# Why does the full well of a pinned photodiode rise with temperature in the dark but fall in strong light?

## Question

I am modelling a pinned photodiode for a vehicle camera pixel that has to work from 233 K to 398 K. By full well I mean the number of electrons that the buried n layer holds in steady state with the transfer gate off.

I have two arguments that disagree. The built-in voltage falls on heating, so the depletion regions should shrink and the well should hold more. But the saturation current grows on heating, so the well should leak more and hold less. Which is right for a fixed doping profile and ideal diffusion leakage? How does the answer depend on the light level, and what part does the band gap play?

## Answer

The stored charge is set by the potential barrier around the n layer: a lower barrier goes with more stored electrons. In the dark that barrier is the built-in voltage, which falls with temperature, so the full well rises. In strong light the barrier takes the height at which the escape current equals the photocurrent. That height rises with temperature and does not contain the band gap, so the full well falls. Both cases are limits of one formula, derived below.

### 1. Premises and conventions

Here $q>0$ is the elementary charge, $k$ is Boltzmann's constant and $T$ is the absolute temperature. The results hold under six premises.

1. **Structure.** The diode is a one-dimensional p–n–p stack of area $A$ with abrupt junctions. An n layer of thickness $d$ and uniform donor density $N_d$ lies between the pinning layer ($j=1$) and the substrate ($j=2$), which have uniform acceptor densities $N_{aj}$ and are both grounded. The dopants are fully ionised. Dopings, dimensions and the permittivity $\varepsilon$ do not depend on $T$.

2. **Statistics.** Carriers obey Boltzmann statistics, with $N_d<N_c$ and $N_{aj}<N_v$. The effective densities of states $N_c$ and $N_v$ each scale as $T^{3/2}$. All three layers have the same gap $E_g=E_0-\gamma T$, with constants $E_0>0$ and $\gamma\ge0$. The intrinsic density $n_i$ is then given by
$$n_i^2=N_cN_v\,e^{-E_g/kT}.\tag{1}$$

3. **Depletion approximation.** Each junction has a sharply bounded region whose charge is that of the ionised dopants. Between the two depletion regions lies a neutral core of electron density $N_d$, and the electrons of this core are the stored charge.

4. **Quasi-equilibrium and low injection.** The hole quasi-Fermi level $E_{Fp}$ is flat through the stack. The electron quasi-Fermi level $E_{Fn}$ is flat across the core and both depletion regions. I write $qV=E_{Fn}-E_{Fp}$, so $V>0$ is forward bias. In each neutral region the minority density is small compared with the majority density.

5. **Ideal diffusion leakage.** There is no recombination or thermal generation inside the layers, and no current through the gate or an overflow drain. Electrons diffuse across the neutral part of p layer $j$ to an outer boundary that holds their density at its equilibrium value. The thickness $W_j$ of that part is treated as a constant, and the diffusion profile as steady at each instant. The electron diffusivities $D_j$ both scale as $T^s$, with $s>-3$.

6. **Light.** The collected photocurrent $I_{ph}\ge0$ is a given quantity, independent of $V$ and $T$.

### 2. The stored charge as a function of the barrier

Let $\psi_j>0$ be the electrostatic potential of the core minus that of the neutral p layer $j$. An electron must climb an energy $q\psi_j$ to leave the core on that side.

Let the depletion region of junction $j$ reach a distance $x_j$ into the n layer and $y_j$ into the p layer. By Gauss's law the field magnitude grows linearly from zero at the edge of the core to $qN_dx_j/\varepsilon$ at the junction. It then falls linearly and reaches zero at the p-side edge, which requires $N_{aj}y_j=N_dx_j$. The potential drop is the area of this triangle:

$$\psi_j=\frac{qN_dx_j}{2\varepsilon}\,(x_j+y_j)=\frac{qN_d\,(N_{aj}+N_d)}{2\varepsilon N_{aj}}\,x_j^2 .\tag{2}$$

The core has thickness $d-x_1-x_2$, which premise 3 requires to be positive. Solving (2) for $x_j$ gives the number $N_e$ of stored electrons:

$$N_e=AN_d\,(d-x_1-x_2),\qquad x_j=\sqrt{\frac{2\varepsilon N_{aj}\,\psi_j}{qN_d\,(N_{aj}+N_d)}} .\tag{3}$$

Since $x_j\propto\sqrt{\psi_j}$, we have $dx_j/d\psi_j=x_j/2\psi_j$. By the first form of (2) this equals $\varepsilon/[qN_d(x_j+y_j)]$. Differentiating (3) therefore gives

$$dN_e=-\frac{C_1\,d\psi_1+C_2\,d\psi_2}{q},\qquad C_j=\frac{\varepsilon A}{x_j+y_j}>0,\tag{4}$$

where $C_j$ is the depletion capacitance of junction $j$. I write $C=C_1+C_2$ for their sum.

Neither $T$ nor $I_{ph}$ appears explicitly in (3), so both act on $N_e$ through the barriers. **If both barriers fall the well holds more, and if both rise it holds less.**

### 3. The barrier as a function of the bias

Let $E_c$ be the conduction band edge in the core. In the neutral p layer $j$ the conduction band edge is $E_c+q\psi_j$, and the valence band edge is $E_c+q\psi_j-E_g$. Boltzmann statistics for the majority carriers of the two regions read

$$N_d=N_c\,e^{(E_{Fn}-E_c)/kT},\qquad N_{aj}=N_v\,e^{(E_c+q\psi_j-E_g-E_{Fp})/kT}.$$

Multiplying them eliminates $E_c$. With (1) and the definition of $V$, the product is $N_{aj}N_d=n_i^2\,e^{q(V+\psi_j)/kT}$, that is,

$$\psi_j=V_{bi,j}-V,\qquad V_{bi,j}=\frac{kT}{q}\ln\frac{N_{aj}N_d}{n_i^2}.\tag{5}$$

The n layer floats, so $V$ is not imposed from outside. It has to be found from the balance of the currents.

### 4. The current balance

In p layer $j$ let $\xi$ run from $0$ at the depletion edge to $W_j$ at the outer boundary. The level $E_{Fn}$ is flat up to $\xi=0$, where the conduction band lies $q\psi_j$ higher than in the core. Using (5), the electron density there is

$$n_j=N_d\,e^{-q\psi_j/kT}=\frac{n_i^2}{N_{aj}}\,e^{qV/kT}.\tag{6}$$

Let $\delta(\xi)$ be the excess of the electron density over its equilibrium value $n_i^2/N_{aj}$, and let $G(\xi)$ be the optical generation rate per unit volume. Steady diffusion requires

$$D_j\,\delta''+G=0,\qquad \delta(0)=\frac{n_i^2}{N_{aj}}\left(e^{qV/kT}-1\right),\qquad \delta(W_j)=0 .$$

Multiply the differential equation by $1-\xi/W_j$ and integrate from $0$ to $W_j$. Integration by parts turns the first term into $-D_j\delta'(0)-D_j\delta(0)/W_j$. The electron flux leaving the well on this side is therefore

$$-D_j\,\delta'(0)=\frac{D_j}{W_j}\,\delta(0)-\int_0^{W_j}G(\xi)\left(1-\frac{\xi}{W_j}\right)d\xi .\tag{7}$$

The first term on the right is the leakage, and the second is the light-generated flux that the well collects from the p layer. The photocurrent $I_{ph}$ is $qA$ times the sum of the two collected fluxes and the generation per unit area in the core and the depletion regions. Adding both sides of the well gives

$$q\,\frac{dN_e}{dt}=I_{ph}-I_s\left(e^{qV/kT}-1\right),\tag{8}$$

$$I_s=K\,n_i^2,\qquad K=qA\left(\frac{D_1}{W_1N_{a1}}+\frac{D_2}{W_2N_{a2}}\right).\tag{9}$$

The coefficient $K$ contains no band gap. It varies as the power $T^s$ and is constant if $s=0$, so the exponential temperature dependence of $I_s$ resides in $n_i^2$.

### 5. The full well at any light level

By (4) and (5), $N_e$ increases with $V$ at fixed temperature, with $dN_e/dV=C/q$. The right side of (8) decreases strictly with $V$ and passes through zero once. The well therefore gains electrons below that zero and loses them above it, so the steady state is unique and stable. It lies at

$$V=\frac{kT}{q}\ln\left(1+\frac{I_{ph}}{I_s}\right).\tag{10}$$

Insert this in (5) and combine the logarithms. Since $n_i^2\,(1+I_{ph}/I_s)=(I_s+I_{ph})/K$, the barrier at full well is

$$\boxed{\;\psi_j=\frac{kT}{q}\ln\frac{K\,N_{aj}N_d}{I_s+I_{ph}}\;}\tag{11}$$

Equations (3) and (11) together give the full well. Raising $I_{ph}$ lowers both barriers, so at a given temperature the lit full well exceeds the dark one.

Low injection can now be stated as a condition on the currents. Define

$$P=n_i^2\,e^{qV/kT}=\frac{I_s+I_{ph}}{K},\qquad \Lambda_j=\frac{q\psi_j}{kT}=\ln\frac{N_{aj}N_d}{P}.$$

The minority densities are $P/N_{aj}$ at the p-side edges and $P/N_d$ in the core. Premise 4 thus demands $P\ll N_{\min}^2$, where $N_{\min}$ is the smallest of the three dopings.

Equation (8) also bounds the filling time. Its right side is less than $I_{ph}+I_s$, so an initially empty well needs at least the time $qN_e/(I_{ph}+I_s)$ to collect $N_e$ electrons.

### 6. In the dark the full well rises

For $I_{ph}=0$, equation (10) gives $V=0$, and $K$ cancels from (11). The barrier is the built-in voltage, which by (1) is

$$V_{bi,j}=\frac{E_g}{q}-\frac{kT}{q}\ln\frac{N_cN_v}{N_{aj}N_d}.\tag{12}$$

The product $N_cN_v$ scales as $T^3$, so the derivative of the logarithm is $3/T$. With $dE_g/dT=-\gamma$,

$$\frac{dV_{bi,j}}{dT}=-\frac{\gamma}{q}-\frac{k}{q}\left(\ln\frac{N_cN_v}{N_{aj}N_d}+3\right)<0 .\tag{13}$$

The sign follows from premise 2, which makes the logarithm positive and $\gamma$ non-negative. Both barriers fall on heating, and by (4) **the dark full well rises with temperature**.

This is your first argument. The second does not apply in the dark, because $I_s$ multiplies both the outflow $I_se^{qV/kT}$ and the inflow $I_s$ in (8). A larger $I_s$ speeds up both flows and leaves their balance at $V=0$.

### 7. In strong light the full well falls

For $I_{ph}\gg I_s$, equation (10) becomes $V=(kT/q)\ln(I_{ph}/I_s)$. With (1) and (9) this reads

$$V=\frac{E_g}{q}-\frac{kT}{q}\ln\frac{K\,N_cN_v}{I_{ph}} .$$

Subtract it from (12). The terms $E_g/q$ cancel, and so does $N_cN_v$, leaving

$$\boxed{\;\psi_j^{\rm lit}=\frac{kT}{q}\ln\frac{K\,N_{aj}N_d}{I_{ph}}\;}\tag{14}$$

This exceeds the barrier (11) by $(kT/q)\ln(1+I_s/I_{ph})$, which is at most $(kT/q)\,I_s/I_{ph}$. For constant $K$ the barrier (14) is proportional to $T$. For $K\propto T^s$ its derivative is

$$\frac{d\psi_j^{\rm lit}}{dT}=\frac{k}{q}\left(\ln\frac{K\,N_{aj}N_d}{I_{ph}}+s\right).\tag{15}$$

In this limit the logarithm is $\Lambda_j$, and $\Lambda_j\ge\ln(N_{\min}^2/P)$. It exceeds $3$ as soon as $P<e^{-3}N_{\min}^2$, a condition that I take as part of low injection. Since $s>-3$, the bracket in (15) is positive. Both barriers rise on heating, and by (4) **the strongly lit full well falls with temperature**.

This is where your second argument applies. The growth of $I_s$ lowers the forward bias $V$, and the positive sign of (15) says that $V$ falls faster than $V_{bi,j}$ does.

To see why the gap drops out, use (6) to write the steady state of (8) in terms of the barriers:

$$qAN_d\sum_{j=1}^{2}\frac{D_j}{W_j}\,e^{-q\psi_j/kT}=I_{ph}+I_s .\tag{16}$$

The left side is the escape of conduction electrons over a step in the conduction band, so at a given barrier it does not involve $E_g$. The gap enters through the thermal supply $I_s$ on the right. When the light dominates the supply, the escape current is held fixed. At constant $D_j$ this fixes $\psi_j/T$, so a hotter well needs higher barriers, wider depletion regions and a thinner core.

### 8. Between the two limits

Define the thermal share of the supply,

$$f=\frac{I_s}{I_s+I_{ph}},$$

which is $1$ in the dark and tends to $0$ in strong light.

First vary the gap while holding $T$, $K$, $N_c$, $N_v$ and $I_{ph}$ fixed. Equations (1) and (9) give $\partial I_s/\partial E_g=-I_s/kT$. Then (11) and (4) give

$$\frac{\partial\psi_j}{\partial E_g}=\frac{f}{q},\qquad \frac{\partial N_e}{\partial E_g}=-\frac{fC}{q^2}.\tag{17}$$

The barrier follows the gap one for one in the dark, and light reduces this sensitivity by the factor $f$.

Now vary the temperature. Because $E_g/kT=E_0/kT-\gamma/k$, equations (1) and (9) give

$$T\,\frac{d\ln I_s}{dT}=B,\qquad B=3+s+\frac{E_0}{kT}>0 .$$

Hence $I_s$ increases with temperature, and so does $f$ at any fixed $I_{ph}>0$. From $\Lambda_j=\ln[KN_{aj}N_d/(I_s+I_{ph})]$ we get $T\,d\Lambda_j/dT=s-fB$. Applying the product rule to $\psi_j=(kT/q)\Lambda_j$ gives

$$\frac{d\psi_j}{dT}=\frac{k}{q}\left(\Lambda_j+s-fB\right).\tag{18}$$

For $f=0$ this is (15). For $f=1$ it is (13), because then $\Lambda_j=E_0/kT-\gamma/k-\ln(N_cN_v/N_{aj}N_d)$.

Insert (18) in (4), and define the weighted mean $\bar\Lambda=(C_1\Lambda_1+C_2\Lambda_2)/C$. The result is

$$\boxed{\;\frac{dN_e}{dT}=\frac{kC}{q^2}\,B\,(f-f^*),\qquad f^*=\frac{\bar\Lambda+s}{B}\;}\tag{19}$$

The full well rises with temperature where $f>f^*$ and falls where $f<f^*$. If heating at fixed photocurrent carries $f$ upward through $f^*$, the full well passes through a minimum at that temperature.

### 9. Numerical illustration: a vehicle camera pixel

Take a model semiconductor with the following assumed round parameters, referred to $T_0=$ 300 K where they depend on temperature. The results below are those of this model.

| Parameter | Assumed value |
|---|---|
| Area $A$ | 4 µm² |
| n layer: $d$, $N_d$ | 400 nm, 3 × 10¹⁶ cm⁻³ |
| Pinning layer: $W_1$, $N_{a1}$ | 100 nm, 10¹⁸ cm⁻³ |
| Substrate: $W_2$, $N_{a2}$ | 5 µm, 10¹⁶ cm⁻³ |
| $D_1$, $D_2$ at $T_0$ | 5 cm²/s, 25 cm²/s |
| Exponent $s$ | −1 |
| Relative permittivity | 12 |
| $N_c$, $N_v$ at $T_0$ | 3 × 10¹⁹ cm⁻³, 2 × 10¹⁹ cm⁻³ |
| $E_0$, $\gamma$ | 1.2 eV, 0.25 meV/K |

Compare darkness, a dim scene with $I_{ph}=$ 10⁻¹⁴ A, and a bright source with $I_{ph}=$ 10⁻¹⁰ A. Equations (9), (11) and (3) give the following, with $N_e$ in thousands of electrons.

| $T$ (K) | $I_s$ (A) | $\psi_1$ dark (V) | $\psi_1$ bright (V) | $N_e$ dark | $N_e$ dim | $N_e$ bright |
|---|---|---|---|---|---|---|
| 233 | 2.57 × 10⁻²⁴ | 0.958 | 0.330 | 11.93 | 21.96 | 27.58 |
| 300 | 2.67 × 10⁻¹⁸ | 0.869 | 0.418 | 13.90 | 18.61 | 25.02 |
| 398 | 4.32 × 10⁻¹³ | 0.732 | 0.545 | 17.18 | 17.19 | 21.80 |

**The premises are met.** The core is thinnest in the dark at 233 K, where it is still 99.4 nm thick. The largest ratio of a doping to its density of states is $N_{a1}/N_v=$ 0.073, also at 233 K. The ratio $P/N_{\min}^2$ is largest in bright light at 398 K, where it is 3.8 × 10⁻⁵.

**The bright full well falls throughout the range.** There $f$ is at most 0.0043, its value at the hot end. Taking the smallest $\Lambda_j$ (hot end) and the largest $B$ (cold end) shows that $f^*$ stays above 0.16, so (19) is negative at every temperature in between. Using the gap-free barrier (14) in place of (11) lowers the bright full well by 4.0 electrons at 398 K.

**The gap matters in the dark and drops out in bright light.** By (17), at 300 K the dark full well loses 20.6 electrons per meV of added gap. The bright one loses 8.2 × 10⁻⁷ electrons per meV.

**The dim full well turns round.** Solving $f=f^*$ gives a minimum of 16.36 thousand electrons at 363 K, where $f=$ 0.54.

**The filling times differ widely.** At 233 K an empty well needs at least 4.4 × 10⁻⁵ s to fill in bright light and at least 7.4 × 10⁸ s in the dark. An exposure shorter than the relevant bound ends below the tabulated value.

**The two trends are opposite.** At 300 K, equation (19) gives a gain of 31.0 electrons per kelvin in the dark and a loss of 35.6 electrons per kelvin in bright light. From 233 K to 398 K the dark full well of this pixel grows by 44 %, while the brightly lit one shrinks by 21 %.

The plot below shows the full well of this pixel against temperature, from (3) and (11), in the dark and at the fixed photocurrents $I_{ph}=$ 10⁻¹⁴ A (dim) and 10⁻¹⁰ A (bright). The dark curve rises and the bright curve falls over the whole range. The dim curve falls like the bright one while light dominates the supply, passes through its minimum at 363 K, and then joins the dark curve as $I_s$ outgrows $I_{ph}$.

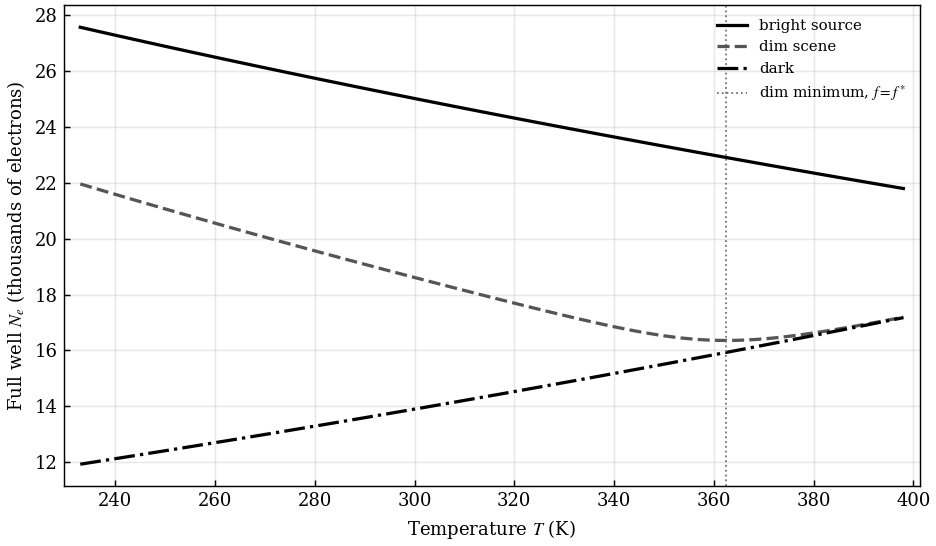

